# Direct SF₅⁺ flux on the passivated sidewall of a silicon trench

## Problem

I take a long straight trench in silicon with vertical walls and a flat floor. Its clear width is $w$ = 100 nm and its depth is $H$ = 5000 nm. Singly charged SF₅⁺ ions of mass $M$ = 127 amu fall through a sheath voltage $V$ = 200 V and deliver a flux $\Gamma_0$ = 1.0 × 10¹⁶ cm⁻² s⁻¹ to a horizontal surface in the open field. For their transverse motion I assume a temperature $T_i$ with $kT_i$ = 0.2 eV.

A fluorocarbon film covers the walls and the floor. I describe it by a model with four assumed parameters:

- initial thickness $d$ = 1 nm;
- density of removable units $n_f$ = 2.0 × 10²² cm⁻³;
- yield on the walls $Y_w$ = 0.2 units per ion;
- yield on the floor $Y_f$ = 1 unit per ion.

I want to find:

**(a)** the vertical speed of the ions and the spread of their directions;

**(b)** the direct ion flux on a sidewall as a function of depth;

**(c)** the direct flux on the floor, and the shares of the entering ions that strike the floor and the walls;

**(d)** the range of exposure times that clears the whole floor and leaves film on the whole wall;

**(e)** the change in wall flux when $V$ is raised fourfold at fixed $\Gamma_0$ and $T_i$, and the voltage that gives the largest wall flux at a chosen depth.

## Premises and conventions

1. The coordinate $x$ runs across the trench, with walls at $x=0$ and $x=w$. The trench is infinite along $y$. The depth $z$ is measured downward from the plane of the opening, and any mask counts as part of the wall. I hold this geometry fixed while the film thins.
2. Ions cross the plane $z=0$ uniformly. All have the same vertical speed $v_z$, given by $\tfrac12Mv_z^2=eV$, where $e$ is the elementary charge. Each transverse velocity component is Gaussian with zero mean and variance $kT_i/M$, independent of the point of entry.
3. Inside the trench there are no collisions and no electric field, so the paths are straight lines.
4. I count each ion at its first impact. "Direct flux" means the number of first impacts per unit time and per unit area of the surface that is struck.
5. The film is removed by direct ions at the constant yields above, with no other removal and no deposition during the exposure.

The flux formulas hold under premises 1 to 4. The clearing times also need premise 5. All numerical results belong to this model with its assumed parameters.

## Solution

### (a) Speed and spread of directions

The vertical speed and the root-mean-square velocity across the trench are

$$v_z=\sqrt{\frac{2eV}{M}},\qquad v_t=\sqrt{\frac{kT_i}{M}} .$$

With the data, $v_z$ = 1.74 × 10⁴ m/s and $v_t$ = 390 m/s. The ion density at the opening is $n=\Gamma_0/v_z$ = 5.74 × 10⁹ cm⁻³.

Motion along $y$ does not change the distance to either wall, so I integrate over $v_y$ and keep the normalised distribution

$$f(v_x)=\sqrt{\frac{M}{2\pi kT_i}}\,\exp\!\left(-\frac{Mv_x^2}{2kT_i}\right).$$

A path projected on the $xz$ plane is fixed by its entry point $x_0$ and its slope $s=v_x/v_z$, through $x=x_0+sz$. All ions have the same $v_z$, so weighting by the flux through the opening leaves the distribution of $v_x$ unchanged. The distribution of slopes among the entering ions is therefore $g(s)=v_zf(v_zs)$, or

$$g(s)=\sqrt{\frac{\beta}{\pi}}\,\exp(-\beta s^2),\qquad \beta=\frac{Mv_z^2}{2kT_i}=\frac{eV}{kT_i}. \tag{1}$$

The mass has cancelled, and the directions depend on the single pure number $\beta$. Here $\beta$ = (200 eV)/(0.2 eV) = 1000. The root-mean-square slope is $1/\sqrt{2\beta}$ = 0.0224, which corresponds to an angle of 1.28° from the vertical.

### (b) Direct flux on a sidewall

I work with the wall at $x=w$. Since $g$ is even, the other wall receives the same flux.

An ion that enters at a distance $\xi=w-x_0$ from this wall with slope $s>0$ meets it at the depth $z=\xi/s$. To land between $z$ and $z+dz$, it needs a slope near $\xi/z$ within an interval of size

$$|ds|=\frac{\xi}{z^2}\,dz .$$

Per unit length of trench, a strip $d\xi$ of the opening admits $\Gamma_0\,d\xi$ ions per unit time, and the fraction $g(\xi/z)\,|ds|$ of them lands in the band $dz$. I add up the strips and divide by $dz$, which is the area of the band per unit length:

$$\Gamma_w(z)=\Gamma_0\int_0^w g\!\left(\frac{\xi}{z}\right)\frac{\xi}{z^2}\,d\xi=\Gamma_0\int_0^{w/z}s\,g(s)\,ds . \tag{2}$$

The factor $s$ converts flux through a horizontal plane into flux through a vertical one. The upper limit expresses the shadow of the opposite wall: the most inclined path that reaches depth $z$ starts at the far edge of the opening and has slope $w/z$.

With (1), the integral is elementary:

$$\int_0^{w/z}s\,g(s)\,ds=\sqrt{\frac{\beta}{\pi}}\left[-\frac{\exp(-\beta s^2)}{2\beta}\right]_0^{w/z}=\frac{1-\exp(-\beta w^2/z^2)}{2\sqrt{\pi\beta}} .$$

The wall flux relative to the open-field flux is thus

$$\boxed{R(z)\equiv\frac{\Gamma_w(z)}{\Gamma_0}=\frac12\sqrt{\frac{kT_i}{\pi eV}}\left[1-\exp\!\left(-\frac{eV}{kT_i}\,\frac{w^2}{z^2}\right)\right]} \tag{3}$$

for $0<z\le H$. Both $eV/kT_i$ and $w/z$ are pure numbers, so $\Gamma_w$ has the unit of $\Gamma_0$. The trench depth $H$ does not appear, because an ion that strikes the wall at $z$ has not yet reached the floor.

I separate the height of the profile from its depth scale:

$$R(z)=R_0\left[1-\exp\!\left(-\frac{z_c^2}{z^2}\right)\right],\qquad R_0=\frac{1}{2\sqrt{\pi\beta}},\qquad z_c=w\sqrt{\beta}. \tag{4}$$

The data give $R_0$ = 0.00892 and $z_c$ = 3162 nm. The bracket falls steadily with depth, and it has two limits.

**Near the opening**, as $z\to0$, the bracket tends to 1 and the flux takes its largest value, $\Gamma_0R_0$ = 8.92 × 10¹³ cm⁻² s⁻¹. Substituting $\Gamma_0=nv_z$ turns this into $n\sqrt{kT_i/(2\pi M)}$. That equals $n\int_0^\infty v_xf(v_x)\,dv_x$, the one-sided thermal flux of the transverse motion with no shadow.

**At large depth**, $z\gg z_c$, the first term in the expansion of the exponential gives

$$R(z)\simeq R_0\frac{z_c^2}{z^2}=\frac12\sqrt{\frac{\beta}{\pi}}\,\frac{w^2}{z^2}. \tag{5}$$

Between these limits the flux drops to half its top value where $z_c^2/z^2=\ln2$, at $z=z_c/\sqrt{\ln2}$ = 3798 nm. At the foot of the wall $z_c^2/H^2$ = 0.400, and (5) exceeds (3) there by 21 %. I therefore use (3) for all entries in the table.

| $z$ (nm) | $z/w$ | $R/R_0$ | $R$ (%) | $\Gamma_w$ (cm⁻² s⁻¹) |
|---|---|---|---|---|
| 1000 | 10 | 1.000 | 0.892 | 8.92 × 10¹³ |
| 2000 | 20 | 0.918 | 0.819 | 8.19 × 10¹³ |
| 3000 | 30 | 0.671 | 0.598 | 5.98 × 10¹³ |
| 4000 | 40 | 0.465 | 0.415 | 4.15 × 10¹³ |
| 5000 | 50 | 0.330 | 0.294 | 2.94 × 10¹³ |

### (c) Floor flux and particle balance

An ion that lands on the floor at $x$ entered at $x_0=x-sH$. The entry point must lie in the opening, which requires $(x-w)/H<s<x/H$. A straight path between the opening and the floor stays between the walls, and at fixed slope $dx=dx_0$. With $a=z_c/H$, the floor flux is

$$\frac{\Gamma_f(x)}{\Gamma_0}=\int_{(x-w)/H}^{x/H}g(s)\,ds=\frac12\left\{\operatorname{erf}\!\left(a\frac{x}{w}\right)+\operatorname{erf}\!\left[a\left(1-\frac{x}{w}\right)\right]\right\}. \tag{6}$$

The error function is concave for positive argument, so (6) is concave across the floor. It is also symmetric about $x=w/2$. Its maximum is therefore at the centre and its minimum at the corners. For $a$ = 0.632 these values are $\operatorname{erf}(a/2)$ = 0.345 and $\tfrac12\operatorname{erf}a$ = 0.314.

To get the share $P_f$ of entering ions that reaches the floor, I note that ions of slope $s$ get through from a part of the opening of width $w-|s|H$, provided $|s|<w/H$. Hence

$$P_f=2\int_0^{w/H}\left(1-\frac{sH}{w}\right)g(s)\,ds=\operatorname{erf}a-\frac{1-\exp(-a^2)}{a\sqrt\pi}. \tag{7}$$

The share $P_w$ that strikes the two walls follows separately from (4). Per unit length, $\Gamma_0w$ ions enter per unit time, so with $u=z/z_c$

$$P_w=\frac{2}{w}\int_0^HR(z)\,dz=\frac{1}{\sqrt\pi}\int_0^{1/a}\left[1-\exp\!\left(-\frac{1}{u^2}\right)\right]du .$$

I integrate by parts. The boundary term is $[1-\exp(-a^2)]/a$. The remaining integral, of $2u^{-2}\exp(-1/u^2)$, becomes $2\int_a^\infty\exp(-p^2)\,dp=\sqrt\pi\operatorname{erfc}a$ on substituting $p=1/u$. Thus

$$P_w=\frac{1-\exp(-a^2)}{a\sqrt\pi}+\operatorname{erfc}a . \tag{8}$$

Adding (7) and (8) gives $P_f+P_w=1$. Every entering ion is counted once, which checks the prefactor of (3).

The numbers are $P_f$ = 0.335 and $P_w$ = 0.665. The wall flux is below one percent of $\Gamma_0$ at every depth, yet the walls take more than half of the ions, because their combined area is $2H/w$ = 100 times that of the opening.

### (d) Clearing times of the film

The film initially holds $n_fd$ = 2.0 × 10¹⁵ units per cm². Under a direct flux $\Gamma$ with yield $Y$, it loses $Y\Gamma$ units per unit area and time. It thins at the rate $Y\Gamma/n_f$ and is gone after

$$t=\frac{n_fd}{Y\Gamma}. \tag{9}$$

The units are cm⁻² divided by cm⁻² s⁻¹, which gives seconds.

The last points of the floor to clear are the corners. There $\Gamma=\tfrac12\Gamma_0\operatorname{erf}a$ = 3.14 × 10¹⁵ cm⁻² s⁻¹, and (9) with $Y_f$ gives $t_f$ = 0.636 s.

The first part of the wall to clear is its top edge, where $\Gamma=\Gamma_0R_0$. The film there thins at 0.00892 nm/s and lasts $t_w$ = 112 s. At the foot of the wall it lasts 340 s.

The required exposure times are those with $t_f<t<t_w$. The ratio of the two limits is

$$\frac{t_w}{t_f}=\frac{Y_f}{Y_w}\,\frac{\operatorname{erf}a}{2R_0}=\frac{Y_f}{Y_w}\sqrt{\pi\beta}\,\operatorname{erf}a , \tag{10}$$

which equals 176. The thickness and density of the film and the open-field flux cancel from this ratio. The assumed yields contribute a factor 5.0, and ion transport contributes a factor 35.3. When the floor has just cleared, the top of the wall has lost 0.57 % of its film.

### (e) Dependence on the sheath voltage

Raising the voltage fourfold to $V'$ = 800 V quadruples $\beta$. This halves $R_0$ and doubles $z_c$. To compare the two profiles at the same depth, I put $\eta=\exp(-z_c^2/z^2)$, with $z_c$ taken at the original voltage. Equation (4) gives

$$\frac{R(z;V')}{R(z;V)}=\frac{1-\eta^4}{2(1-\eta)}=\frac{1+\eta+\eta^2+\eta^3}{2}. \tag{11}$$

As $z$ grows from zero to infinity, $\eta$ rises from 0 to 1, so the ratio rises steadily from 1/2 to 2. The profiles cross once, where $\eta+\eta^2+\eta^3=1$. The root is $\eta$ = 0.544, and the crossing depth is $z_c/\sqrt{-\ln\eta}$ = 4051 nm, which lies inside this trench.

Above the crossing the higher voltage lowers the wall flux, and below it the flux increases. At the top, $R$ falls from 0.892 % to 0.446 %. At the foot it rises from 0.294 % to 0.356 %. The total share of the walls, from (8) with $a$ doubled, falls from 0.665 to 0.430.

To find the voltage of largest wall flux at a fixed depth, I use $q=\beta w^2/z^2$, which is proportional to $V$. Equation (3) becomes

$$R=\frac{w}{z}\,\frac{1-\exp(-q)}{2\sqrt{\pi q}},$$

and the derivative of its $q$-dependent factor is

$$\frac{d}{dq}\,\frac{1-\exp(-q)}{\sqrt q}=\frac{\exp(-q)}{2q^{3/2}}\left[1+2q-\exp q\right].$$

The bracket is concave, vanishes at $q=0$ with positive slope, and is negative at large $q$. It therefore has a single positive zero, $q_*$ = 1.26, and that zero is the maximum of $R$. The voltage and the flux at the maximum are

$$V_*=q_*\,\frac{kT_i}{e}\,\frac{z^2}{w^2},\qquad R_{\max}=C\,\frac{w}{z},\qquad C=\frac{1-\exp(-q_*)}{2\sqrt{\pi q_*}}, \tag{12}$$

with $C$ = 0.180. The maximum value contains neither $T_i$ nor $M$. Under premises 1 to 4 it is an upper bound on the relative wall flux at depth $z$ for any voltage and any transverse temperature.

At the foot of this trench, $V_*$ = 628 V, which lies between the two voltages compared above. There $R_{\max}$ = 0.360 %, so at the given open-field flux the direct SF₅⁺ flux on the foot of the wall cannot exceed 3.60 × 10¹³ cm⁻² s⁻¹.

Compared with the wall profile (3) at $V$ = 200 V, the profile at $V'$ = 800 V starts half as high but stays flat to a greater depth, and it is the larger of the two beyond 4051 nm. I plot both from $z$ = 1000 nm to the foot of the wall, for $w$ = 100 nm and $kT_i$ = 0.2 eV, together with the bound $Cw/z$ from (12). The profile at $V$ touches the bound at $z=z_c/\sqrt{q_*}$ = 2821 nm, while the profile at $V'$ comes close to it only near the foot.

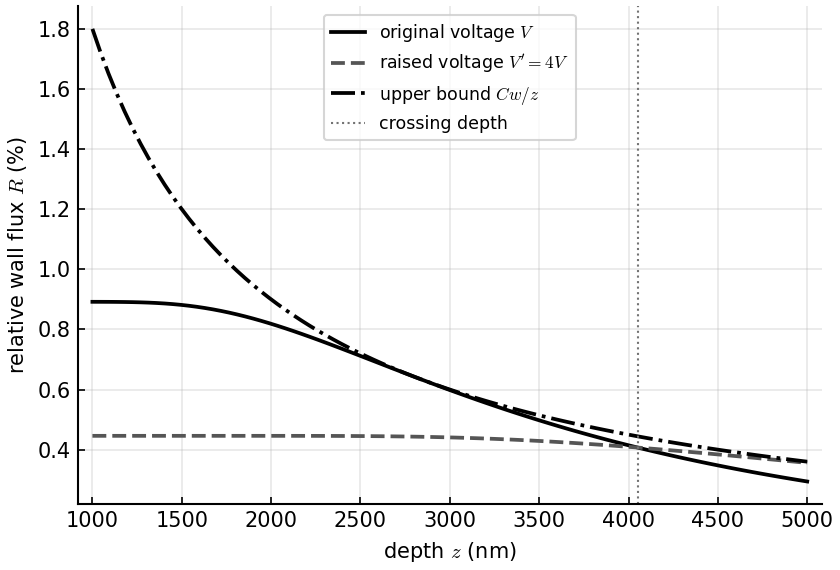

